# Minimum indium thickness that survives a heating ramp between gold pads

## Problem

I clamp an indium layer of thickness $h$ between two gold pads and heat the stack at $r$ = 0.5 K/s from 25 °C to 157 °C, which I take as the melting point of indium. In kelvin these are $T_0$ = 298.15 K and $T_m$ = 430.15 K. Transient liquid phase bonding requires some indium to be left at $T_m$, but during the ramp a solid intermetallic grows at both interfaces and consumes it.

I model the intermetallic as a single compound $\mathrm{AuIn}_n$, whose thickness $x$ at each interface obeys

$$\frac{d(x^2)}{dt}=k(T),\qquad k(T)=k_0\,e^{-Q/RT},$$

with $R$ = 8.314 J/(mol K). The following parameters are assumed, so all numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Prefactor $k_0$ | 5 × 10⁻⁹ m²/s |
| Activation energy $Q$ | 50 kJ/mol |
| Indium atoms per formula unit $n$ | 2 |
| Molar volume of solid indium $V_{\rm In}$ | 16 cm³/mol |
| Volume per mole of formula units $V_c$ | 40 cm³/mol |

(a) Find the thickness $h_{\min}$ that is consumed by the time the stack reaches $T_m$.

(b) Derive a closed form for $Q\gg RT_m$ and bound its error.

(c) Decide whether layers of $h_1$ = 600 nm and $h_2$ = 1500 nm give a liquid. If one fails, find the temperature at which its indium runs out and the heating rate that would save it.

## Solution

### Premises

I take the temperature as uniform and the two interfaces as planar and identical, with $x=0$ at the start of the ramp. The growth law holds as long as indium remains. The gold is thick enough to outlast the indium, gold and compound stay solid up to $T_m$, and no liquid appears below $T_m$.

### (a) Indium consumed on the ramp

A compound layer of thickness $x$ holds $x/V_c$ moles of formula units per unit area, and therefore $nx/V_c$ moles of indium. That indium occupied a thickness $\phi x$, where

$\phi=nV_{\rm In}/V_c$ = 2 × (16 cm³/mol)/(40 cm³/mol) = 0.80.

With two interfaces the remaining indium thickness is $h-2\phi x$. Writing $x_m$ for the compound thickness that the growth law gives at $T_m$, I have $h_{\min}=2\phi x_m$.

On the ramp $dt=dT/r$. I substitute $u=Q/RT$, so that $dT=-(Q/R)\,du/u^2$, and obtain

$$x_m^2=\frac{k_0}{r}\int_{T_0}^{T_m}e^{-Q/RT}\,dT=\frac{k_0Q}{Rr}\,\big[G(u_m)-G(u_0)\big],$$

where $u_m=Q/RT_m$, $u_0=Q/RT_0$ and

$$G(a)=\int_a^\infty\frac{e^{-u}}{u^2}\,du=\frac{E_2(a)}{a}.$$

Here $E_2(a)=\int_1^\infty e^{-as}s^{-2}\,ds$ is the exponential integral of order two. Hence

$$h_{\min}=2\phi\sqrt{\frac{k_0Q}{Rr}\,\big[G(u_m)-G(u_0)\big]}.\tag{1}$$

The dimensionless arguments are $u_m$ = 13.98 and $u_0$ = 20.17, which give $G(u_m)$ = 3.82 × 10⁻⁹ and $G(u_0)$ = 3.90 × 10⁻¹². The prefactor is

$k_0Q/(Rr)$ = (5 × 10⁻⁹ m²/s)(6014 K)/(0.5 K/s) = 6.01 × 10⁻⁵ m².

I find $x_m$ = 479 nm on each side, and so **$h_{\min}$ = 767 nm**.

### (b) Closed form and its error

One integration by parts gives

$$G(a)=\frac{e^{-a}}{a^2}-2\int_a^\infty\frac{e^{-u}}{u^3}\,du.$$

The last integral is positive and smaller than $e^{-a}/a^3$, so

$$\frac{e^{-a}}{a^2}\left(1-\frac{2}{a}\right)<G(a)<\frac{e^{-a}}{a^2}.\tag{2}$$

I keep the leading term of $G(u_m)$ and drop $G(u_0)$. Equation (1) then becomes

$$h_{\min}\approx h_a=2\phi\sqrt{k(T_m)\,\tau}=2\phi\sqrt{\frac{k(T_m)\,RT_m^2}{Qr}},\qquad \tau=\frac{RT_m^2}{Qr}.\tag{3}$$

In this approximation the ramp consumes as much indium as a solid-state hold of duration $\tau$ at $T_m$. Applying (2) to both terms of (1) bounds the error:

$$\sqrt{1-\frac{2}{u_m}-\delta}<\frac{h_{\min}}{h_a}<1,\qquad \delta=\left(\frac{T_0}{T_m}\right)^2e^{-(u_0-u_m)},$$

provided the radicand is positive. Thus (3) overestimates the consumption, and it approaches (1) when $Q\gg RT_m$ and the start is cold enough that $\delta\ll1$.

With my data:

- $k(T_m)=k_0e^{-u_m}$ = 4.24 × 10⁻¹⁵ m²/s.
- $\tau=T_m/(u_mr)$ = (430.15 K)/(13.98 × 0.5 K/s) = 61.5 s, out of a ramp lasting 264 s.
- $h_a$ = 2 × 0.80 × [(4.24 × 10⁻¹⁵ m²/s)(61.5 s)]$^{1/2}$ = **817 nm**.

Since $\delta$ = 9.85 × 10⁻⁴, the ratio $h_{\min}/h_a$ must lie between 0.925 and 1. Equation (1) gives 0.938, inside these bounds; the closed form is high by 6.6 %.

### (c) The two layers

The layer $h_2$ exceeds $h_{\min}$. It reaches $T_m$ with $h_2-h_{\min}$ = 733 nm of solid indium, which melts into a continuous film because the fronts are planar.

The layer $h_1$ is thinner than $h_{\min}$, so its two compound fronts meet at a temperature $T_*<T_m$ that satisfies

$$\frac{k_0Q}{Rr}\left[G\!\left(\frac{Q}{RT_*}\right)-G(u_0)\right]=\left(\frac{h_1}{2\phi}\right)^2.$$

Solving numerically, I get $T_*$ = 417.2 K, which is 12.9 K below the melting point. The stack then consists of gold and compound, and no liquid forms on reaching $T_m$.

Neither $u_m$ nor $u_0$ depends on $r$, so (1) gives $h_{\min}\propto r^{-1/2}$. The layer $h_1$ therefore keeps some indium up to $T_m$ if I heat faster than

$r_{\min}=r\,(h_{\min}/h_1)^2$ = (0.5 K/s) × (767 nm / 600 nm)² = **0.817 K/s**.

The steep rise of the curves toward $T_m$ shows that most of the indium is consumed late in the ramp; they give the consumed thickness $2\phi x$ from (1) and (3), with the running temperature $T$ in place of $T_m$ and the assumed parameters fixed. At $r$ = 0.5 K/s the full result crosses $h_1$ at $T_*$ = 417.2 K and, in a thick enough layer, goes on to $h_{\min}$ = 767 nm, with the closed form lying above it throughout. At $r_{\min}$ = 0.817 K/s the consumption reaches $h_1$ only at the melting point.

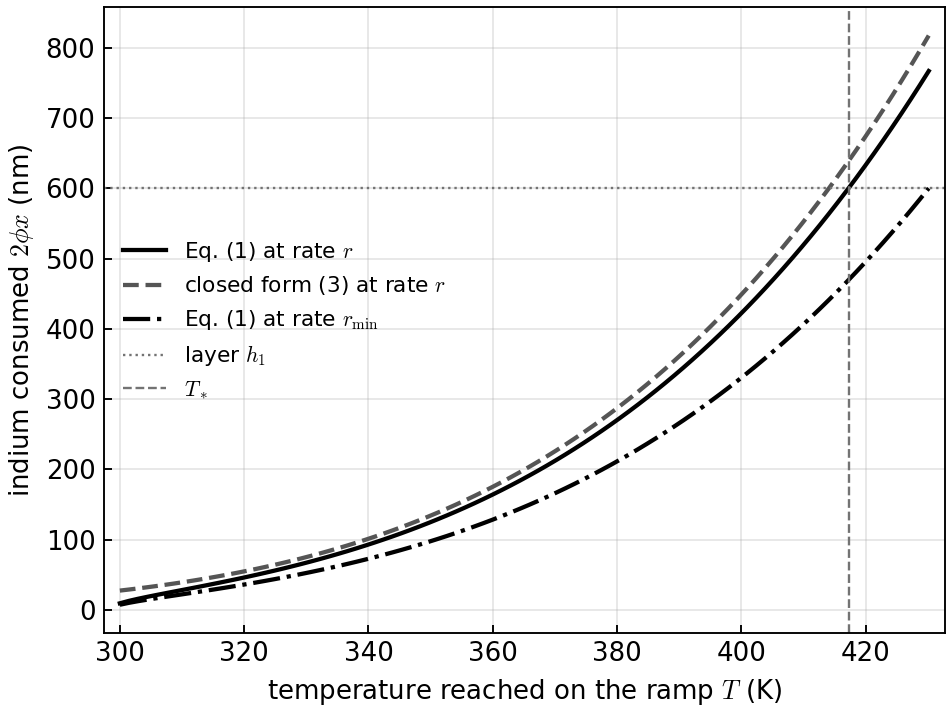

